\section*{Reading a two-ion ramp from its propagator}

\subsection*{The kernel}
Let $H(t)$ be a real, symmetrically ordered quadratic form in $N$ positions and momenta, with positive-definite kinetic energy. Heisenberg's equations are linear, so $z=(x,p)$ follows the classical symplectic flow $z=Sz'$ from its initial (primed) value:
\begin{equation}
x=Ax'+Bp',\qquad p=Cx'+Dp'.
\end{equation}

\emph{Predict: what does this impose on the propagator $K=\langle x|U(t)|x'\rangle$?}

Matrix elements of $\hat xU=U(A\hat x+B\hat p)$ and its momentum partner give
\begin{equation}
xK=(Ax'+i\hbar B\nabla')K,\qquad -i\hbar\nabla K=(Cx'+i\hbar D\nabla')K.
\end{equation}
For $\det B\neq0$, symplecticity makes $DB^{-1}$ and $B^{-1}A$ symmetric and $C=DB^{-1}A-(B^{-1})^{T}$, so a Gaussian solves both. Schr\"odinger's equation gives its prefactor the logarithmic derivative $-\frac12\mathrm{tr}(\dot BB^{-1})$, and $K\to\delta(x-x')$ as $t\to0$ fixes the constant:
\begin{equation}
K=\frac{e^{-i\pi(N+2\nu)/4}}{\sqrt{(2\pi\hbar)^N|\det B|}}
\exp\frac{i\,(x\cdot DB^{-1}x-2x'\cdot B^{-1}x+x'\cdot B^{-1}Ax')}{2\hbar}.
\end{equation}
Here $\nu$ counts the focal points passed (zeros of $\det B$ at positive times) with multiplicity. Near one, at $t_0$, positive kinetic energy gives each focusing direction the free-particle factor $[i(t-t_0)]^{-1/2}$, whose phase drops by $\pi/2$.

\emph{Predict: does the response to a kick depend on the state?}

The Wigner function $f$ is the Fourier transform of $\langle e^{i\eta\cdot\hat z}\rangle$, so linear evolution gives $f(z,t)=f(S^{-1}z,0)$. In any state, a kick $\delta p'$ shifts the final mean position by $B\,\delta p'$.

\subsection*{Model and data}
Hold Be$^+$ ($m_1=9$ amu) and Mg$^+$ ($m_2=24$ amu) at fixed separation $d$, with parallel transverse displacements $y_i=x_i/\sqrt{m_i}$. To second order their Coulomb energy changes by $-\kappa(y_1-y_2)^2/2$, with $\kappa=e^2/4\pi\epsilon_0d^3$. Let both squared angular trap frequencies ramp as $\omega_i^2+\gamma t$, with an assumed $\gamma=10.0\,\mu\mathrm{s}^{-3}$:
\begin{equation}
H=\frac{p^2+x\cdot(W+\gamma t)x}{2},\qquad
W=\begin{pmatrix}\omega_1^2-\kappa/m_1&\kappa/\sqrt{m_1m_2}\\ \kappa/\sqrt{m_1m_2}&\omega_2^2-\kappa/m_2\end{pmatrix}.
\end{equation}
If $W=\sum_{j=\pm}\lambda_jP_j$ with eigenprojectors $P_j$, then $B=\sum_j\beta_jP_j$, where $\beta_j=\beta(\lambda_j)$ solves $\ddot\beta=-(\lambda+\gamma t)\beta$ with initial value $0$ and slope $1$. In Airy functions,
\begin{equation}
\beta=\frac{\pi}{\gamma^{1/3}}\left[\mathrm{Ai}(\xi_t)\mathrm{Bi}(\xi_0)-\mathrm{Bi}(\xi_t)\mathrm{Ai}(\xi_0)\right],\qquad
\xi_t=-\frac{\lambda+\gamma t}{\gamma^{2/3}}.
\end{equation}

Three rounded kick readings at $T=1000$ ns, made for this exercise, have independent standard errors $\sigma=1$ ns:
\begin{equation}
B_{11}=-38\ \mathrm{ns},\quad B_{22}=61\ \mathrm{ns},\quad B_{12}=B_{21}=-35\ \mathrm{ns}.
\end{equation}
A made-up coarse survey brackets $\sqrt{\lambda_\pm}/2\pi$ within 1.80--1.95 MHz and 0.95--1.10 MHz, respectively. Find $d$, $\omega_1$ and $\omega_2$.

\subsection*{Inversion and errors}
\emph{Predict: why is the survey needed?}

Because $\beta$ oscillates with $\lambda$. Within each bracket it increases monotonically, being negative in the upper and positive in the lower. The eigenvalues $\beta_+=-49.1$ ns and $\beta_-=72.1$ ns thus give unique roots, $\lambda_+=137.6\,\mu\mathrm{s}^{-2}$ and $\lambda_-=41.2\,\mu\mathrm{s}^{-2}$. The projectors of $B$ then rebuild $W$: $W_{12}=27.8\,\mu\mathrm{s}^{-2}$ yields $\kappa$ and $d$, and the diagonal yields $\omega_i$.

The kick response $\beta$ at $T=1000$ ns is plotted against $\sqrt{\lambda}/2\pi$ for $\gamma=10.0\,\mu\mathrm{s}^{-3}$. The curve crosses each of the levels $\beta_+$ and $\beta_-$ more than once, so the readings alone do not fix the modes. Between the marked ends of each survey bracket only one crossing remains, at 1.02 MHz for the lower mode and 1.87 MHz for the upper.

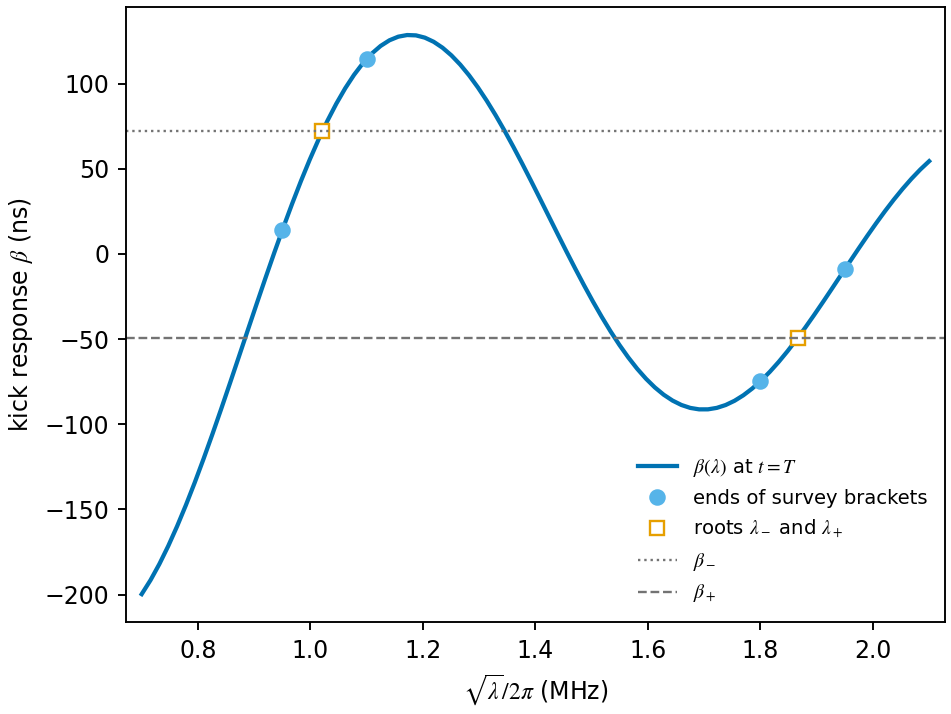

\emph{Predict $\partial\beta/\partial\lambda$ without differentiating Airy functions.}

Raising $\lambda$ by $\delta\lambda$ shifts both ends of the ramp by $\delta\lambda/\gamma$. Moving the end changes $\beta_j$ at rate $D_j$, moving the start at rate $-A_j$, where $A_j,D_j$ are mode $j$'s eigenvalues of $A,D$. First-order perturbation theory of eigenvalues and projectors then gives
\begin{equation}
\delta W=\sum_{j,k}\frac{P_j\,\delta B\,P_k}{L_{jk}},\quad
L_{jj}=\frac{D_j-A_j}{\gamma},\quad
L_{+-}=L_{-+}=\frac{\beta_+-\beta_-}{\lambda_+-\lambda_-},
\end{equation}
\begin{equation}
\frac{\delta d}{d}=-\frac{\delta W_{12}}{3W_{12}},\qquad
\delta\omega_i=\frac{\delta W_{ii}+\sqrt{m_1m_2}\,\delta W_{12}/m_i}{2\omega_i}.
\end{equation}
Raising $B_{11}$, $B_{22}$, $B_{12}$ in turn by $\sigma$ moves $d$ by $-23$, $17$ and $38$ nm. Adding each parameter's shifts in quadrature gives the model's values:
\begin{equation}
\begin{aligned}
d&=(6.98\pm0.05)\,\mu\mathrm{m},\\
\omega_1/2\pi&=(2.100\pm0.004)\ \mathrm{MHz},\\
\omega_2/2\pi&=(1.303\pm0.008)\ \mathrm{MHz}.
\end{aligned}
\end{equation}

\emph{Predict the phase of the prefactor of $K$.}

By Sturm's comparison theorem, mode $j$'s focal count lies between the integer parts of $T\sqrt{\lambda_j}/\pi$ and $T\sqrt{\lambda_j+\gamma T}/\pi$. These arguments are 3.73 and 3.87 for the upper mode, 2.04 and 2.28 for the lower. Hence $\nu=3+2=5$, the phase is $-3\pi$, and the prefactor is $-1/(2\pi\hbar\tau)$ with $\tau=\sqrt{|\det B|}=59.5$ ns.